\section*{Model, move and claim}

I take a finite, connected, periodic lattice with $N$ sites and $B$ bonds. All sites are equivalent under translations, each has $z$ neighbours, and a pair of neighbours shares one bond. Ising spins $s_i=\pm1$ on the sites have the energy
\begin{equation}
H=-J\sum_{\langle ij\rangle}s_is_j-h\sum_i s_i ,\qquad J>0 .
\end{equation}
I set $\beta=1/(k_BT)$, $K=\beta J$ and $t=\tanh K$, with $K$ finite and positive, so that $0<t<1$. The partition function $Z$ and the averages are evaluated at $h=0$. I fix one site, call it $0$, and write $G(x)=\langle s_0s_x\rangle$. On a finite lattice, reversal of all spins gives $\langle M\rangle=0$ for $M=\sum_i s_i$. With translation invariance the susceptibility per site is then
\begin{equation}
\chi=\frac1N\frac{\partial\langle M\rangle}{\partial h}\bigg|_{h=0}=\frac{\beta}{N}\langle M^2\rangle=\beta\sum_x G(x).
\label{eq:chi}
\end{equation}

A graph $n$ assigns to each bond $b$ an occupation $n_b\in\{0,1\}$, and $|n|$ is the number of occupied bonds. A site is odd if an odd number of occupied bonds end on it. I write $\partial n$ for the set of odd sites and call the graph closed if this set is empty. With $D_x=\{0,x\}$ for $x\ne0$ and $D_0=\emptyset$, I define
\begin{equation}
W(x)=\sum_{n:\ \partial n=D_x}t^{|n|}.
\end{equation}
Thus $W(0)$ sums the closed graphs, and $W(x)$ with $x\neq0$ sums the graphs whose two odd sites are $0$ and $x$.

A state of the worm algorithm is a pair $y=(n,x)$ with $\partial n=D_x$. The tail stays at $0$ and the head is at $x$. In one step I choose one of the $z$ bonds at the head with equal probability, and propose to flip its occupation and move the head to its other end $x'$. I accept with probability
\begin{equation}
A=\min\bigl(1,t^{\Delta|n|}\bigr)=
\begin{cases}t,&\text{bond added},\\ 1,&\text{bond removed}.\end{cases}
\label{eq:accept}
\end{equation}
The flip changes the parity of $x$ and of $x'$, so the new graph has the odd set $D_{x'}$ and the new pair is again a state. I record the head position after every step, including the rejected ones. Let $P(y,y')$ be the transition probability of a step and $p(x)$ the long-run fraction of records with the head at $x$.

The claim has two halves. The first concerns graphs:
\begin{equation}
Z=2^N(\cosh K)^B\,W(0),\qquad G(x)=\frac{W(x)}{W(0)} .
\label{eq:graphs}
\end{equation}
The second concerns the sampler:
\begin{equation}
G(x)=\frac{p(x)}{p(0)},\qquad \frac{\chi}{\beta}=\frac1{p(0)} .
\label{eq:claim}
\end{equation}
In words, the correlation function is the head--tail histogram divided by its entry at zero separation, and $\chi/\beta$ is the inverse of the fraction of time that the head spends on the tail.

\section*{Route 1: bond expansion and detailed balance}

\subsection*{Summing out the spins}

The product $s_is_j$ takes the values $\pm1$, and $e^{\pm K}=\cosh K\pm\sinh K$. Hence
\begin{equation}
e^{Ks_is_j}=\cosh K\,(1+t\,s_is_j).
\label{eq:bond}
\end{equation}
I multiply this over all bonds and expand. Each term of the product picks either $1$ or $t\,s_is_j$ from each bond, and I identify the term with the graph that occupies the bonds of the second kind. If $d_i(n)$ is the number of occupied bonds at site $i$,
\begin{equation}
e^{-\beta H}=(\cosh K)^B\sum_n t^{|n|}\prod_i s_i^{\,d_i(n)} .
\end{equation}
The spin sum now factorises over sites. The sum of $s_i^{\,d}$ over $s_i=\pm1$ is $2$ for even $d$ and $0$ for odd $d$. A closed graph therefore contributes $2^Nt^{|n|}$ to the sum over spins, and every other graph contributes zero. This is the first formula of \eqref{eq:graphs}.

Inserting $s_0s_x$ with $x\ne0$ raises the exponents at $0$ and $x$ by one. The surviving graphs are then odd at these two sites and even elsewhere, so
\begin{equation}
Z\,G(x)=\sum_{s}s_0s_x\,e^{-\beta H}=2^N(\cosh K)^B\,W(x).
\label{eq:ZG}
\end{equation}
For $x=0$ the inserted factor is $1$ and the same equation holds. Division by $Z$ gives the second formula of \eqref{eq:graphs}.

\subsection*{The stationary distribution}

On the set of all states I define
\begin{equation}
\pi(n,x)=\frac{t^{|n|}}{S},\qquad S=\sum_xW(x).
\end{equation}
Two different states connected by a step differ in one bond. Let $y=(n,x)$ be the one in which that bond is empty and $y'=(n',x')$ the one in which it is occupied. The bond is proposed with probability $1/z$ from either end, so \eqref{eq:accept} gives
\begin{equation}
\pi(y)P(y,y')=\frac{t^{|n|}}{S}\,\frac{t}{z}
=\frac{t^{|n|+1}}{S}\,\frac1z=\pi(y')P(y',y).
\label{eq:db}
\end{equation}
Summing this detailed-balance relation over $y$ shows that $\pi$ is stationary.

\subsection*{Reaching every state}

Since $t>0$, the head can follow any prescribed path with positive probability. From any state I first walk it to the tail, which leaves a closed graph. A closed graph is a union of cycles without common bonds: if I follow occupied bonds, every site I enter for the first time offers an unused exit, so I eventually revisit a site; removing the cycle so found leaves a smaller closed graph.

To erase one cycle, I walk the head from $0$ to a site on it, go round it once, and return along the outward path. The flips of the outward and return walks cancel, and the net change is the removal of the cycle. Every state thus leads to the empty graph. Each step can be reversed with positive probability, so the empty graph leads to every state and the chain is irreducible.

By the ergodic theorem for finite irreducible Markov chains, the fraction of time spent in $y$ converges to $\pi(y)$ with probability one, from any initial state. Summing over graphs at fixed head position gives
\begin{equation}
p(x)=\frac{W(x)}{S},\qquad
\frac{p(x)}{p(0)}=G(x),\qquad
\frac1{p(0)}=\sum_x\frac{W(x)}{W(0)}=\sum_xG(x).
\end{equation}
With \eqref{eq:chi} this is \eqref{eq:claim}.

\section*{Route 2: a flipping process and the visits of one worm}

\subsection*{One probability computed twice}

I now start from an auxiliary random process, distinct from the worm. At time $\tau=0$ all bonds are empty. Each bond then flips its occupation at the events of its own Poisson process of unit rate, independently of the other bonds. I ask for the probability $\mathcal P_\tau(C)$ that the set of odd sites at time $\tau$ is $C$.

First I follow the bonds. The probability $\rho$ that a given bond is occupied obeys $d\rho/d\tau=(1-\rho)-\rho$ with $\rho(0)=0$, so
\begin{equation}
\rho=\tfrac12\bigl(1-e^{-2\tau}\bigr)=e^{-\tau}\sinh\tau,\qquad
1-\rho=e^{-\tau}\cosh\tau .
\end{equation}
At $\tau=K$ the odds $\rho/(1-\rho)$ equal $t$. By independence a graph $n$ has the probability $\rho^{|n|}(1-\rho)^{B-|n|}$, and summing over the graphs with odd set $D_x$ gives
\begin{equation}
\mathcal P_K(D_x)=\bigl(e^{-K}\cosh K\bigr)^B\,W(x).
\label{eq:first}
\end{equation}

Next I follow the sites. A flip of the bond $\langle ij\rangle$ changes the parities of $i$ and $j$, whatever the occupation of that bond was. The odd set is therefore a Markov process of its own, with the master equation
\begin{equation}
\frac{d\mathcal P_\tau(C)}{d\tau}=\sum_{\langle ij\rangle}\Bigl[\mathcal P_\tau\bigl(C\triangle\{i,j\}\bigr)-\mathcal P_\tau(C)\Bigr],
\label{eq:master}
\end{equation}
where $\triangle$ is the symmetric difference of sets. For any list of signs $s=(s_1,\dots,s_N)$ I define $\phi_s(C)=\prod_{i\in C}s_i$. Since $\phi_s(C\triangle\{i,j\})=s_is_j\,\phi_s(C)$, this is an eigenfunction of the right side of \eqref{eq:master}, with eigenvalue
\begin{equation}
\lambda_s=\sum_{\langle ij\rangle}(s_is_j-1)=-\frac{H(s)}{J}-B .
\end{equation}
The Ising configurations have appeared as labels of the relaxation modes, and their zero-field energies fix the relaxation rates.

The sum $2^{-N}\sum_s\phi_s(C)$ equals $1$ for empty $C$ and vanishes otherwise, because reversing one sign inside $C$ pairs off the terms. It is therefore the initial distribution, and the solution of \eqref{eq:master} is
\begin{equation}
\mathcal P_\tau(C)=2^{-N}\sum_s e^{\tau\lambda_s}\phi_s(C).
\end{equation}
At $\tau=K$ the exponential is $e^{-KB}e^{-\beta H(s)}$, and $\phi_s(D_x)=s_0s_x$. Hence
\begin{equation}
\mathcal P_K(D_x)=2^{-N}e^{-KB}\,Z\,G(x).
\label{eq:second}
\end{equation}
Equating \eqref{eq:first} and \eqref{eq:second} at $x=0$ gives the formula for $Z$ in \eqref{eq:graphs}. The ratio of the equations for $x$ and for $0$ gives the formula for $G(x)$.

\subsection*{Counting visits}

I cut a run of the algorithm into worms. A worm starts with the head on the tail and ends at the first later step after which the head is on the tail again. Its length $\ell$ is its number of steps, so a rejected first step is a worm with $\ell=1$. I call a state open if $x\neq0$.

Suppose the starting graph is drawn from the closed graphs with probability $t^{|n|}/W(0)$. Let $u(y)$ be the expected number of visits of one worm to the state $y$, counting its start but not its end. On closed states $u$ equals the starting distribution. Every visit to an open state follows a counted visit by one step, so
\begin{equation}
u(y)=\sum_{y'}u(y')P(y',y)\qquad\text{for open }y .
\label{eq:visits}
\end{equation}
In terms of row vectors on the open states this reads $u=a+uQ$. Here $Q$ is $P$ restricted to open states, and $a$ holds the probabilities of entering them in the first step.

From any open state a path of at most $N-1$ bonds leads the head to the tail, and each step along it has probability at least $t/z$. The row sums of $Q^{N-1}$ are thus at most $1-(t/z)^{N-1}$. The series $\sum_kQ^k$ converges, the worm has a finite mean length, and \eqref{eq:visits} has the unique solution $u=a(1-Q)^{-1}$.

I try $u(n,x)=t^{|n|}/W(0)$ for all states and evaluate the right side of \eqref{eq:visits} at a state $y$ whose head touches $m$ occupied bonds. There are three ways to arrive. Across each of the $m$ occupied bonds comes a state of weight $u(y)/t$, whose move is accepted with probability $t$. Across each of the $z-m$ empty bonds comes a state of weight $t\,u(y)$, whose move is accepted with probability $1$. Finally, $y$ repeats itself when the addition of one of its $z-m$ empty bonds is rejected. The total is
\begin{equation}
\frac{u(y)}{z}\Bigl[m\,\frac1t\,t+(z-m)\,t+(z-m)(1-t)\Bigr]=u(y).
\label{eq:inflow}
\end{equation}
The trial function solves \eqref{eq:visits}, and by uniqueness it is the expected number of visits.

The count \eqref{eq:inflow} also holds for a closed state, where the total is the probability that the worm ends in that state. The next worm therefore starts from the same distribution as the first. If $v(x)$ is the number of counted visits of one worm with the head at $x$, summing $u$ over graphs gives the expectation values
\begin{equation}
\mathrm E[v(x)]=\frac{W(x)}{W(0)}=G(x),\qquad
\mathrm E[\ell]=\sum_xG(x)=\frac{\chi}{\beta}.
\label{eq:perworm}
\end{equation}

\subsection*{From one worm to a long run}

The starting graphs of successive worms form a finite Markov chain, and I have just found a stationary distribution for it. To show that it is irreducible I choose a spanning tree of the lattice. For a bond outside the tree, I lead the head from $0$ along the tree to one end, across the bond, and along the tree back to $0$. This tour flips that bond and no other bond outside the tree. By such tours I can make one closed graph agree with another on all bonds outside the tree. Their difference is then a closed graph within the tree. It is empty, because a nonempty graph within a tree has a site with a single occupied bond.

By the ergodic theorem the starting graphs occur with the long-run frequencies $t^{|n|}/W(0)$. By the strong Markov property, worms with the same starting graph are independent and identically distributed. The law of large numbers then makes the averages of $v(x)$ and $\ell$ over a run converge to \eqref{eq:perworm}. Each worm has $v(0)=1$, so
\begin{equation}
p(x)=\frac{\mathrm E[v(x)]}{\mathrm E[\ell]}=\frac{G(x)}{\chi/\beta},\qquad p(0)=\frac{\beta}{\chi},
\end{equation}
which is \eqref{eq:claim} again.

\section*{The current representation of a junction array}

I now put superconducting islands on the same lattice, as a model of a niobium array, and join neighbours by identical Josephson junctions. Their critical current $I_c$ is an assumed parameter, so the numbers below belong to the model. I take the phases $\theta_i$ to be classical and the current--phase relation to be sinusoidal, and I include neither charging energy nor magnetic flux. This defines the XY model
\begin{equation}
H=-E_J\sum_{\langle ij\rangle}\cos(\theta_i-\theta_j)-h\sum_i\cos\theta_i,\qquad E_J=\frac{\hbar I_c}{2q_e},
\end{equation}
where $q_e$ is the elementary charge and $h$ couples each island to a reference electrode of phase zero. Now $K=\beta E_J$ and $G(x)=\langle\cos(\theta_x-\theta_0)\rangle$, again at $h=0$.

For Route 1, I orient each bond from $i$ to $j$ and replace \eqref{eq:bond} by the Fourier series
\begin{equation}
e^{K\cos(\theta_i-\theta_j)}=\sum_{n_b=-\infty}^{\infty}I_{n_b}(K)\,e^{\mathrm i n_b(\theta_i-\theta_j)},
\end{equation}
with modified Bessel functions $I_n=I_{-n}>0$. I call the integers $n_b$ currents and write $d_i$ for the outflow minus the inflow at site $i$. The product over bonds contains $e^{\mathrm i d_i\theta_i}$ for each site. With $e^{\mathrm i(\theta_x-\theta_0)}$ inserted, the phase integrals enforce $d_i=\delta_{i0}-\delta_{ix}$, so the tail is a unit source and the head a unit sink. The imaginary part of the average vanishes under reversal of all phases. Summing over the currents that meet the constraint, I obtain
\begin{equation}
W(x)=\sum_n\prod_bI_{n_b}(K),\qquad Z\,G(x)=(2\pi)^N\,W(x).
\label{eq:xy}
\end{equation}

For Route 2, I let each current jump by $+1$ and by $-1$, each at rate $1/2$. It is then the difference of two Poisson counts of mean $\tau/2$, and takes the value $n$ with probability
\begin{equation}
e^{-\tau}\sum_{k=0}^{\infty}\frac{(\tau/2)^{2k+|n|}}{k!\,(k+|n|)!}=e^{-\tau}I_n(\tau).
\end{equation}
The master equation of the $d_i$ has the eigenfunctions $\exp(\mathrm i\sum_id_i\theta_i)$ with eigenvalues $\sum_{\langle ij\rangle}[\cos(\theta_i-\theta_j)-1]$, and the initial distribution is their uniform average over the phases. At $\tau=K$ the probability of a source at $0$ and a sink at $x$ is $e^{-KB}W(x)$ by the first description and $(2\pi)^{-N}e^{-KB}ZG(x)$ by the second. This reproduces \eqref{eq:xy}.

A head move raises by one the current $n$ measured in the direction of the move, and I accept it with
\begin{equation}
A=\min\bigl(1,\ I_{n+1}(K)/I_n(K)\bigr).
\label{eq:acceptxy}
\end{equation}
The bond weight times the acceptance is $\min(I_n,I_{n+1})$ for the move and for its reverse, so detailed balance holds. A conserved integer current is a finite sum of unit currents round cycles, each of which the head can cancel by a tour in the opposite sense, so the chain is irreducible. The states are infinite in number, but their total weight is at most $(\sum_nI_n)^B=e^{KB}$. An irreducible chain with a normalisable stationary distribution is positive recurrent and obeys the ergodic theorem. Hence $p(x)/p(0)=G(x)$ and $1/p(0)=\sum_xG(x)$, as before.

The susceptibility acquires a different factor. Invariance under a common rotation of the phases makes $\langle\cos\theta_i\rangle$ and $\langle\cos(\theta_0+\theta_x)\rangle$ vanish, so $\langle\cos\theta_0\cos\theta_x\rangle=G(x)/2$. The response of $\langle\cos\theta_i\rangle$ to $h$ is therefore
\begin{equation}
\frac{\chi}{\beta}=\frac12\sum_xG(x)=\frac{1}{2p(0)} .
\label{eq:chixy}
\end{equation}

\section*{A check on one plaquette}

I take a ring of four sites, so that $N=B=4$ and $z=2$. For Ising spins, the net displacement $k$ of the head from the empty graph, taken modulo $8$, labels the state. The weights for $k=0,\dots,7$ are $1,t,t^2,t^3,t^4,t^3,t^2,t$, and the head is on the tail at $k=0$ and $k=4$. Thus
\begin{equation}
G(r)=\frac{t^r+t^{4-r}}{1+t^4},\qquad
\frac1{p(0)}=\frac{(1+t)^2(1+t^2)}{1+t^4},
\label{eq:ring}
\end{equation}
for $r=0,\dots,3$. The direct sum over the 16 spin configurations gives
\begin{equation}
\frac{\chi}{\beta}=\frac{\langle M^2\rangle}{4}=\frac{4\,(e^{4K}+1)}{e^{4K}+6+e^{-4K}},
\end{equation}
which becomes the second formula of \eqref{eq:ring} on substituting $e^{2K}=(1+t)/(1-t)$.

For four junctions with the head at $r$, the first $r$ bonds carry a current $j+1$ and the others carry $j$, so
\begin{equation}
W(r)=\sum_{j=-\infty}^{\infty}I_{j+1}(K)^r\,I_j(K)^{4-r}.
\end{equation}
An assumed $I_c$ of 200 nA gives $E_J$ = 0.411 meV, and at a temperature of 4 K the coupling is $K$ = 1.192. For the Ising ring I use the same $K$, which gives $t$ = 0.8312. With the current sum cut at $|j|\le8$, the results are as follows.

\begin{center}
\begin{tabular}{lcccc}
 & $G(1)$ & $G(2)$ & $p(0)$ & $\chi/\beta$\\
\hline
Ising ring & 0.9513 & 0.9353 & 0.2606 & 3.838\\
Junction ring & 0.5841 & 0.4677 & 0.3794 & 1.318\\
\end{tabular}
\end{center}

Solving the stationary equations of the eight-state Ising chain numerically gives $1/p(0)$ = 3.838. Integrating over the phases of the junction ring on a grid of 12 angles per island, without currents, gives $\chi/\beta$ = 1.318. Both agree with the table, and the second confirms the factor $1/2$ in \eqref{eq:chixy}.

\section*{What each route assumes}

\paragraph{Route 1.} The expansion uses $s_i^2=1$, an energy that is a sum over bonds, and zero field. It is an algebraic identity, so \eqref{eq:ZG} holds for either sign of $K$. Positivity of $t$ enters when I read the weights as probabilities. The sampling argument uses balance between each pair of states, and the acceptances enter \eqref{eq:db} through their ratio. The choice $t/(1+t)$ for addition and $1/(1+t)$ for removal therefore gives the same $\pi$. Irreducibility and a normalisable total weight give the long-run limit from any initial state, and these two conditions also cover the unbounded currents of the array.

\paragraph{Route 2.} Here $K$ is a duration, so I need $K>0$ already for the graph formulas. The bonds must flip independently, and the effect of a flip on the odd set must not depend on the rest of the graph. The sampling argument uses the total inflow \eqref{eq:inflow} in place of pairwise balance. It also uses a lower bound on the probability of a step, which I took from \eqref{eq:accept}; for the rule \eqref{eq:acceptxy} I relied on Route 1. If the first graph is drawn with probability $t^{|n|}/W(0)$, then \eqref{eq:perworm} holds for every worm, so the averages of $v(x)$ and $\ell$ over any fixed number of worms are unbiased. Irreducibility is needed in the last step, which passes to the time average of a single run.

\paragraph{Both routes.} Equation \eqref{eq:chi} rests on $\langle M\rangle=0$ and on translation invariance. Without the latter, $\chi/\beta=N^{-1}\sum_{i,x}\langle s_is_x\rangle$ is the average of $\sum_xG(x)$ over all positions of the tail.

Both routes also use a common coordination number. If site $x$ has $z_x$ neighbours, as in an array with edges, the proposal probability is $1/z_x$ and the unchanged rule \eqref{eq:accept} balances the weights $z_xt^{|n|}$. The histogram ratio is then $(z_x/z_0)\,G(x)$. The acceptance $\min\bigl(1,(z_x/z_{x'})\,t^{\Delta|n|}\bigr)$ restores the weights $t^{|n|}$.

Finally, both routes count rejected steps. If I discard them, the transition probabilities out of a state are divided by its probability of being left, $[m+(z-m)t]/z$, and by \eqref{eq:db} its stationary weight is multiplied by that factor. On the Ising ring the inverse fraction of records with the head on the tail would become $2(1+t+t^2+t^3)/(1+t^3)$. This tends to $2$ as $t\to0$, whereas $\chi/\beta$ in \eqref{eq:ring} tends to $1$.

Discarding the rejected steps thus spoils the estimate of $\chi/\beta$, and the figure shows by how much: I plot $1/p(0)$ against $t$ for the Ising ring of four sites, with and without these steps in the record. Without them the result is too large for every $t<1$, and the two curves meet only as $t\to1$, where both tend to $4$. At the coupling of the table, $t$ = 0.8312, I would obtain 3.934 in place of 3.838.

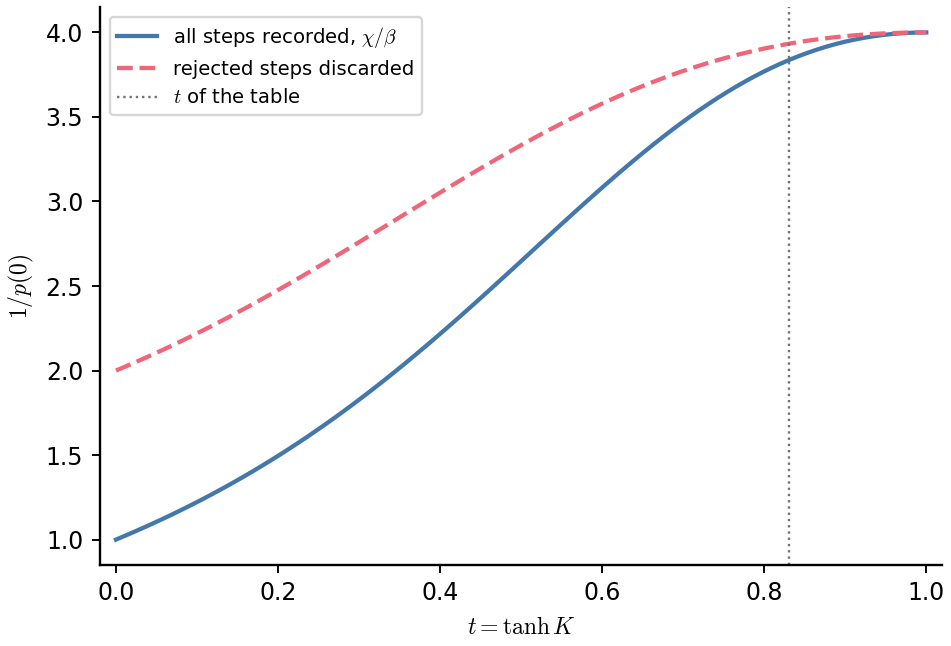

